Cell-model pressure and effective charge of a colloidal sphere

1. Premises and conventions

A dispersion of N equal charged spheres of radius a is divided into N equal spherical cells of radius R. Each cell has one sphere fixed at its centre, so the spheres fill the volume fraction η = (a/R)³. The following premises hold throughout.

(i) A sphere carries Z elementary charges e, spread uniformly over its surface. Z is fixed, and Z > 0 is taken; for Z < 0 all potentials and charges change sign.
(ii) The solvent is an incompressible continuum of relative permittivity ε.
(iii) Ions of valence z_i are points that interact through the mean electrostatic potential ψ alone.
(iv) Each cell is electrically neutral, and the field outside it is zero.
(v) Solvent and ions exchange freely with a neutral reservoir, in which species i has the number density n_i(res). The spheres cannot leave the dispersion.

The reduced potential is φ = eψ/(k_BT), with φ = 0 in the reservoir. The Bjerrum length is l_B = e²/(4πεε₀k_BT), in SI units. A prime denotes d/dr, and r is the distance from the cell centre.

2. Free energy and the Poisson–Boltzmann equation

Let ρ = Σ_i z_i n_i be the number density of mobile charge. Gauss's law gives

(r²φ′)′ = −4πl_B r²ρ, φ′(a) = −Z l_B/a², φ′(R) = 0. (1)

The last condition expresses neutrality. The field inside the sphere vanishes because its charge is a uniform shell. With dv = 4πr²dr and r running from a to R, the grand potential of the ions in one cell is

Ω/(k_BT) = ∫ Σ_i n_i [ln(n_i/n_i(res)) − 1] dv + J, J = ∫ φ′²/(8πl_B) dv. (2)

The first term is the ideal-gas free energy minus Σ_i μ_i n_i, with the chemical potentials μ_i set by the reservoir. J is the field energy.

Vary the densities by δn_i at fixed Z. Integration by parts gives δJ = ∫ φ δρ dv, because the flux at both boundaries is fixed. Neutrality requires ∫ δρ dv = 0. A Lagrange multiplier for this constraint adds a constant to φ, and the choice φ = 0 in the reservoir absorbs it. Hence ln(n_i/n_i(res)) + z_iφ = 0, or

n_i(r) = n_i(res) exp[−z_iφ(r)]. (3)

Equations (1) and (3) together are the Poisson–Boltzmann equation.

3. The pressure

Insert (3) into (2). The logarithm contributes −∫ φρ dv. Integrating J by parts with (1) gives

2J = Zφ(a) + ∫ φρ dv. (4)

Eliminating ∫ φρ dv yields

Ω/(k_BT) = Zφ(a) − ∫ₐᴿ 4πr² [φ′²/(8πl_B) + Σ_i n_i(res) exp(−z_iφ)] dr. (5)

Now regard (5) as a functional of φ. Its first variation is

[Z + a²φ′(a)/l_B] δφ(a) − [R²φ′(R)/l_B] δφ(R) + ∫ₐᴿ [(r²φ′)′/l_B + 4πr² Σ_i z_i n_i(res) exp(−z_iφ)] δφ dr.

By (1) and (3) every bracket vanishes at the solution, for any δφ, including any δφ(R). When R changes at fixed Z, a, T and μ_i, the accompanying change of φ therefore does not alter Ω to first order. What remains is the derivative with respect to the upper limit of the integral. Since φ′(R) = 0,

dΩ/dR = −4πR² k_BT Σ_i n_i(res) exp(−z_iφ_R), φ_R = φ(R). (6)

The cell volume is 4πR³/3 and grows by 4πR²dR. The ions thus exert the pressure −dΩ/(4πR²dR) = k_BT Σ_i n_i(R). When the dispersion expands, the reservoir loses the same volume, and its ideal ions resist with k_BT Σ_i n_i(res). The solvent is incompressible and exchanges freely, so it adds nothing to the difference. The osmotic pressure is

Π = k_BT Σ_i [n_i(R) − n_i(res)]. (7)

A sphere fixed at its cell centre contributes no translational term.

From here on the electrolyte is monovalent, with reservoir density n_s of cations and of anions. Then

Π = 2n_s k_BT (cosh φ_R − 1), (8)
φ″ + 2φ′/r = κ² sinh φ, κ² = 8πl_B n_s. (9)

4. Linearisation about the edge

Alexander's effective charge is the charge of a sphere whose linearised potential has the same value and slope at the cell edge as the nonlinear one. Write φ = φ_R + u and expand sinh φ to first order in u:

u″ + 2u′/r = κ²(sinh φ_R + u cosh φ_R) = k²(u + t), (10)
k² = κ² cosh φ_R, t = tanh φ_R.

The edge conditions are u(R) = 0 and u′(R) = 0. Put g = r(u + t). Because g″ = r(u″ + 2u′/r), equation (10) becomes g″ = k²g. The edge conditions become g(R) = tR and g′(R) = t. Hence

g(r) = t [R cosh k(R − r) − (1/k) sinh k(R − r)], (11)
u(r) = g(r)/r − t.

Gauss's law at the sphere defines Z_eff = −a²u′(a)/l_B. From u = g/r − t follows a²u′(a) = a g′(a) − g(a). With s = R − a,

g(a) = t [R cosh ks − (1/k) sinh ks],
g′(a) = t [cosh ks − kR sinh ks],
a g′(a) − g(a) = −t [(kaR − 1/k) sinh ks + (R − a) cosh ks].

Division by −l_B gives

Z_eff = [tanh φ_R/(k l_B)] [(k²aR − 1) sinh k(R − a) + k(R − a) cosh k(R − a)]. (12)

For Z < 0 the same expression with |φ_R| gives the magnitude of the effective charge.

5. The effective charge is smaller than the bare charge

Integrating (9) from r to R gives −r²φ′(r) = κ² ∫ᵣᴿ x² sinh φ(x) dx. For φ_R > 0 the potential therefore rises monotonically from the edge towards the sphere, and φ > φ_R for r < R. Let D = φ − φ_R − u be the difference between the nonlinear and the linearised solution. Subtracting (10) from (9) gives

D″ + 2D′/r = k²D + H, H = κ²[sinh φ − sinh φ_R − (φ − φ_R) cosh φ_R].

The function sinh is convex for positive argument, so H > 0 for r < R. Since D(R) = D′(R) = 0, the solution is

r D(r) = (1/k) ∫ᵣᴿ x H(x) sinh k(x − r) dx > 0. (13)

Multiplying the equation for D by r² and integrating from a to R gives l_B(Z − Z_eff) = −a²D′(a) = ∫ₐᴿ r²(k²D + H) dr > 0. Hence Z_eff < Z.

6. Saturation

The argument has three steps: φ_R rises with Z, φ_R is bounded, and Z_eff rises with φ_R.

Step 1. Take two solutions of (9) with φ′(R) = 0 and edge values φ_R1 < φ_R2, and let d = φ₂ − φ₁. As long as d > 0, −r²d′(r) = κ² ∫ᵣᴿ x²(sinh φ₂ − sinh φ₁) dx > 0. So d grows inward and stays positive down to r = a. The second solution then has the steeper slope at a and belongs to the larger Z. Z is thus a strictly increasing function of φ_R.

Step 2. Let y = R − r and φ_y = dφ/dy ≥ 0. Equation (9) reads φ_yy = κ² sinh φ + 2φ_y/r. Dropping the last term and multiplying by 2φ_y gives, after integration from the edge,

φ_y² ≥ 2κ²(cosh φ − cosh φ_R). (14)

In the other direction, 2φ_y/r ≤ 2φ_y/a, so d[φ_y² exp(−4y/a)]/dy ≤ 2κ² d(cosh φ)/dy. Hence

φ_y² ≤ exp(4s/a) 2κ²(cosh φ − cosh φ_R). (15)

The distance from edge to sphere is s = ∫ dφ/φ_y, taken from φ_R to φ(a). Define

L(φ_R) = ∫ dφ/√[2(cosh φ − cosh φ_R)], from φ_R to ∞.

With φ = φ_R + w, the identity 2(cosh φ − cosh φ_R) = (eʷ − 1)(exp φ_R − exp(−φ_R − w)) and the substitution e⁻ʷ = x² turn this into

L(φ_R) = 2 exp(−φ_R/2) K(m), m = exp(−2φ_R), (16)
K(m) = ∫₀¹ dx/√[(1 − x²)(1 − mx²)].

K increases with m and diverges as m → 1. L therefore decreases strictly from ∞ to 0 as φ_R runs from 0 to ∞. Inequality (14) gives κs < L(φ_R) for every finite Z. With φ_pl defined by L(φ_pl) = κs, this means

φ_R < φ_pl for every bare charge. (17)

The edge values for which the inward solution stays finite down to r = a form an interval from 0 to some φ_sat ≤ φ_pl. The interval is open at φ_sat, because solutions depend continuously on φ_R. As φ_R approaches φ_sat, Z must diverge. Otherwise −r²φ′, which is largest at r = a, would stay bounded, and the solution with φ_R = φ_sat would reach a as well. Each Z > 0 thus has one edge potential, and φ_R → φ_sat as Z → ∞.

Step 3. Rewrite (12), with X = ks, as

l_B Z_eff = t [kaR sinh X + s(cosh X − sinh X/X)]. (18)

The power series of cosh X − sinh X/X has the coefficients 1/(2j)! − 1/(2j+1)! ≥ 0 for X²ʲ. Both terms in the bracket therefore increase with k. Since t and k increase with φ_R, so does Z_eff.

Together the steps show that Z_eff rises with Z and converges to the finite value Z_sat = Z_eff(φ_sat). If lengths are measured in units of a, equation (9) and its boundary conditions contain the parameters κa, R/a and Zl_B/a, and the last one drops out as Z → ∞. Therefore

Z_sat = (a/l_B) S(κa, R/a). (19)

The factor S is independent of the bare charge but depends on the salt and on the volume fraction.

Its form for thin layers follows from (15). As Z → ∞ the slope at the sphere diverges, and by (15) φ(a) diverges too. Then (14) and (15) give κs ≤ L(φ_sat) ≤ κs exp(2s/a). For a → ∞ at fixed κ and s, φ_sat → φ_pl, and the leading term of (12) is Z_sat → (ka²/l_B) tanh φ_pl sinh ks. If in addition κs → ∞, then m → 1, K(m) → ½ ln[16/(1 − m)] and 1 − m → 2φ_pl. Hence L → ln(8/φ_pl), φ_pl → 8 exp(−κs), and

Z_sat → 4κa²/l_B, that is, S → 4κa. (20)

7. Illustration: maghemite nanoparticles at pH 2

Consider a model dispersion of maghemite spheres with the assumed radius a = 5 nm, the assumed cell radius R = 10 nm and an assumed positive surface charge. The volume fraction is η = 0.125. The temperature is 298 K, and the solvent has the assumed relative permittivity 78. The reservoir is at pH 2. H⁺ is taken as its one cation species, with unit activity coefficient, and its anions are monovalent. Then n_s = 10^(−pH) N_A c°, with c° = 1 mol/L.

These inputs give l_B = 0.719 nm, 1/κ = 3.03 nm and κa = 1.65.

Let the osmotic pressure of the ions be given as 10 kPa in one case and 20 kPa in another, at the same R. Equation (8) yields φ_R, and (12) yields Z_eff. The bare charge requires the nonlinear equation (9). With q = exp(−φ/2) and Y = κ(R − r) it reads

d²q/dY² = (dq/dY)²/q − (1/q − q³)/4 + 2(dq/dY)/(κR − Y), (21)

with q = exp(−φ_R/2) and dq/dY = 0 at Y = 0. The charge is Z = −(2κa²/l_B)(dq/dY)/q at Y = κ(R − a). Equation (21) is integrated by the classical fourth-order Runge–Kutta method in 20 equal steps. With 10 steps, Z in the second case changes by less than one part in a hundred.

The plot below shows the reduced potential between the sphere and the cell edge at Π = 10 kPa and 20 kPa, with a = 5 nm, R = 10 nm and the reservoir at pH 2 held fixed. The points are the nonlinear solution from (21), and the curves are the linearised potential φ_R + u from (11). The two agree in value and slope at the edge, but towards the sphere the nonlinear potential rises above the linearised one, and more so at the higher pressure.

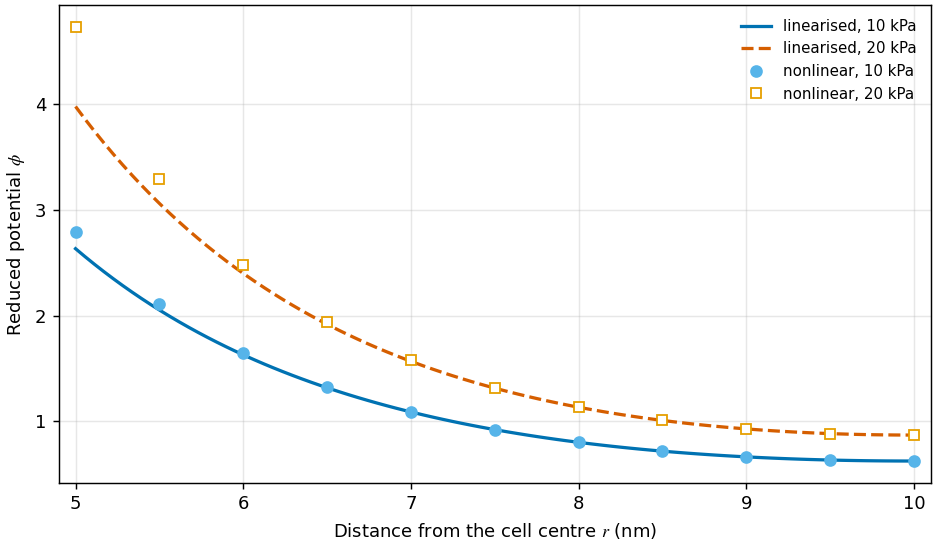

Π (kPa) | φ_R | Z_eff | Z | Z_eff/Z
10 | 0.625 | 47.1 | 58.1 | 0.81
20 | 0.871 | 74.9 | 143 | 0.52

From the first case to the second the bare charge grows by a factor of 2.5, the effective charge by a factor of 1.6.

The bound (17) gives φ_pl = 1.33. Because Z_eff increases with φ_R, the saturation value for this cell and reservoir lies between the second table value, 74.9, and Z_eff(φ_pl) = 164, however large the bare charge is.